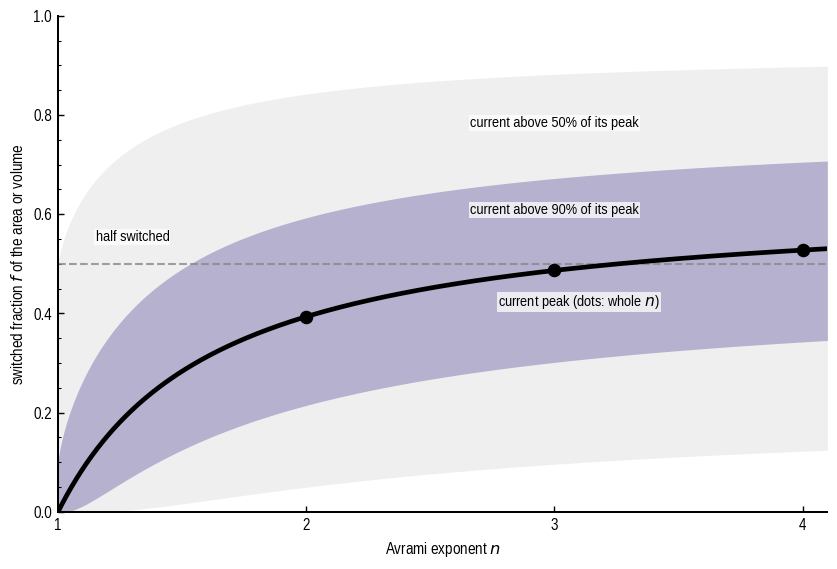

A ferroelectric held at constant field can be followed in two ways. Pulses of increasing length give the switched fraction $f$ against time, and a double-logarithmic plot gives the Avrami exponent $n$. Alternatively, one records the switching current, finds its maximum, and divides the charge passed by then by the total switching charge. The black curve links the two results.

**Step 1: a point stays unswitched by luck.** In the model, nuclei appear at random and their domains grow at constant wall speed. Let $A$ be the mean number of nuclei that could have reached a given point by time $t$. The chance that none has is the Poisson probability $e^{-A}$, so $1-f=e^{-A}$. With one kind of nucleation, $A=(t/t_0)^n$, where $t_0$ sets the time scale. In $d$ dimensions, $n=d$ if all nuclei exist from the start and $n=d+1$ if they form steadily.

**Step 2: remove the clock.** The switching current is proportional to $df/dt=e^{-A}\,dA/dt$. Since $dA/dt\propto A^{m}$ with $m=1-1/n$,

$$j\propto A^{m}e^{-A}.$$

The first factor describes growing domains, the second the shrinking supply of unswitched material. Their product peaks at $A=m$, hence

$$f_{\rm peak}=1-e^{-(1-1/n)}.$$

Nucleation rate, wall speed and $t_0$ have dropped out. A fast film and a slow one with the same $n$ peak at the same fraction.

**Step 3: read the ends.** At $n=1$, $m=0$ and the current is simply proportional to $1-f$. It is largest at the start, falls to 90% when a tenth has switched and to 50% when half has. Those are the heights at which the upper edges of the purple and grey bands meet the left axis. For large $n$, $m$ approaches 1 and the black curve flattens towards $1-e^{-1}\approx0.63$. On the way it crosses the dashed line where $1-1/n=\ln2$. Find that crossing among the dots: no whole-number exponent puts the peak exactly at half switching.

**Step 4: turn a peak into an exponent.** Go across from a measured charge fraction to the black curve, then down to $n$. The flattening sets the price: the dots at 3 and 4 differ in height by only about 0.04, so the charge fraction must be known more finely than that to separate them.

The purple band shows how hard this is. Suppose noise makes you pick an instant when the true current is 90% of its peak. At $n=3$, start from the band's lower edge and go left to the black curve: the exponent you would report is roughly half the true one. From the upper edge, near 0.67, you would find no exponent at all, because that lies above the curve's limit. Fitting the whole current pulse around its maximum is therefore safer than taking its highest sample.